Quadrupole oscillator strength of hydrogenic 1s → 3d: limits and scaling

Result

Take a spinless Schrödinger electron of mass m, bound to a fixed point charge Ze and coupled to light in first order. Let ζ = Zα ≪ 1, with α the fine-structure constant. To leading order in ζ, the electric-quadrupole oscillator strength, summed over the five 3d states, and the 3d → 1s emission rate are

f₀ = (3/32)²ζ² = 4.68 × 10⁻⁷ Z²,
A₀ = αζ⁶mc²/(2⁵·3²·5 ħ) = 594 Z⁶ s⁻¹.

Retardation, meaning retention of the full plane wave, multiplies both by (1 + ζ²/9)⁻⁶. At leading order in ζ, a nuclear mass M = m/η multiplies f₀ by (1 − Zη²)²/(1 + η)³ and A₀ by (1 − Zη²)²/(1 + η)⁵.

Dimensional analysis

The quantities ħ, m, c and Ze²/(4πε₀) form one dimensionless group, ζ. The orbital length is a = ħ/(mcζ) and the gap is ħω = (4/9)ζ²mc², so the wave number k = ω/c gives κ = ka = 4ζ/9. Parity forbids the dipole amplitude, and the next term gives f ∝ κ² ∝ Z². Einstein's relation, with weights 1 and 5,

A = 2αħω²f/(5mc²),

then gives A ∝ Z⁶.

Proof

For light along z, polarized along x, define

f = [2/(mħω)] Σ |⟨3d|exp(ikz)pₓ|1s⟩|².

Symmetry selects the real d state with angular factor √(15/(4π)) xz/r². With lengths in units of a,

R₁₀ = 2 exp(−r), R₃₂ = 4r² exp(−r/3)/(81√30),

and f = (9/2)|T|², where T is the matrix element of exp(iκz)∂/∂x. The angular integral, over t = cos θ from −1 to 1, is

∫ t(1 − t²) exp(iκrt) dt = 4i j₂(κr)/(κr),

with j₂ the spherical Bessel function. Since dR₁₀/dr = −R₁₀,

T = −i(√15/κ) ∫₀^∞ R₃₂R₁₀ j₂(κr) r dr = −i(32√2/81) κ/(16/9 + κ²)³.

With u = 3κ/4,

f = (9/32)² u²/(1 + u²)⁶.

At resonance u = ζ/3, which yields f₀, A₀ and the retardation factor.

Regimes of retardation

Treat u as free at fixed ω.

Small u: f = (9/32)²u²(1 − 6u² + …), so f/f₀ = 1 − (2/3)ζ² + … at resonance.
Large u: f = (9/32)²u⁻¹⁰(1 − 6/u² + …).

The asymptotes cross at u = 1, and f peaks at u = 1/√5. Resonance at the peak would require ζ = 3/√5, outside the premise ζ ≪ 1.

The small-u and large-u limits appear on logarithmic axes as two straight lines, proportional to u² and u⁻¹⁰, plotted here with the full f at fixed ω. The full curve lies below both and peaks at u = 0.447, before they cross. The Li²⁺ resonance, at u = 0.00730, sits far down the u² branch, where retardation is a small correction.

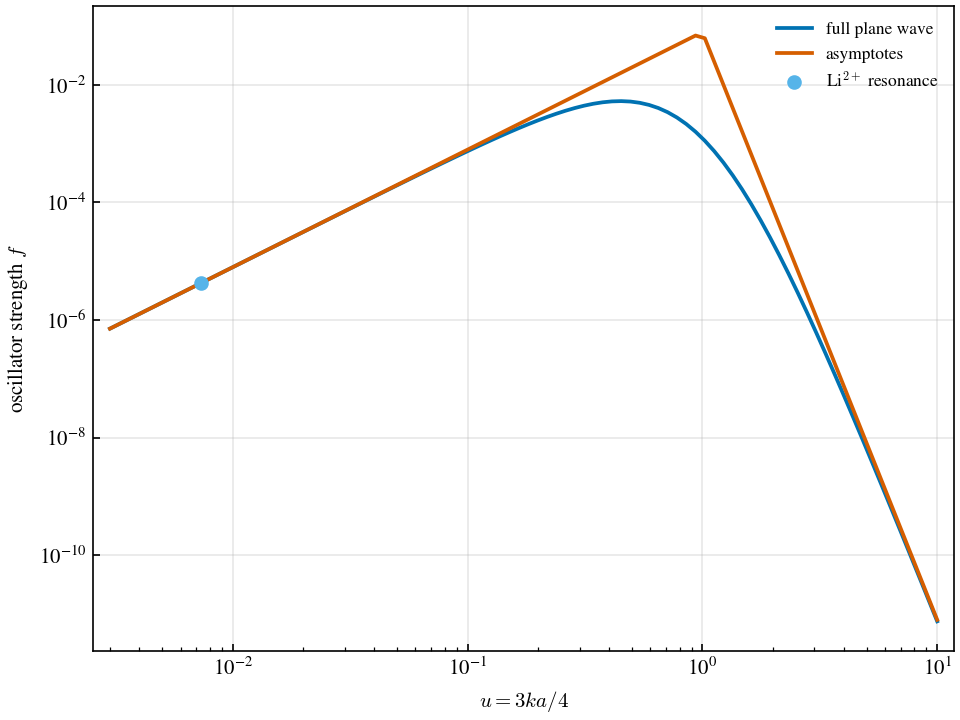

Relativity enters at the same order as retardation. Dirac's Coulomb levels give the 1s → 3d (j = 5/2) gap

mc²[√(1 − ζ²/9) − √(1 − ζ²)] = ħω[1 + (5/18)ζ² + …],

so the coefficient −2/3 belongs to the Schrödinger model.

Regimes of nuclear mass

In length form and ordinary units, f₀ = mω³|⟨3d|xz|1s⟩|²/(2ħc²); the prefactor keeps the electron mass by convention. For separation r, electron and nucleus lie at r/(1 + η) and −ηr/(1 + η) from the centre of mass. Their quadrupole moment therefore gains the factor (1 − Zη²)/(1 + η)². The reduced mass divides ω by 1 + η and multiplies lengths by 1 + η. Together these give the stated mass factors.

Small η: f/f₀ = 1 − 3η + … and A/A₀ = 1 − 5η + ….
Large η: f/f₀ = Z²η(1 − 3/η + …).

Between them, at η = 1/√Z, the two quadrupole moments cancel. The leading mass and retardation corrections to f are equal at η* = 2ζ²/9.

Numbers for Li²⁺

For Z = 3 and a fixed nucleus:

ħω = 108.8 eV
ka = 0.00973
f₀ = 4.21 × 10⁻⁶
A₀ = 4.33 × 10⁵ s⁻¹

Retardation lowers both f and A by the fraction 3.19 × 10⁻⁴. An assumed nuclear mass of 7 amu lowers f by the fraction 2.35 × 10⁻⁴ and A by 3.92 × 10⁻⁴. Here η = 7.84 × 10⁻⁵ lies below η* = 1.07 × 10⁻⁴, so retardation is the larger of these two corrections to f.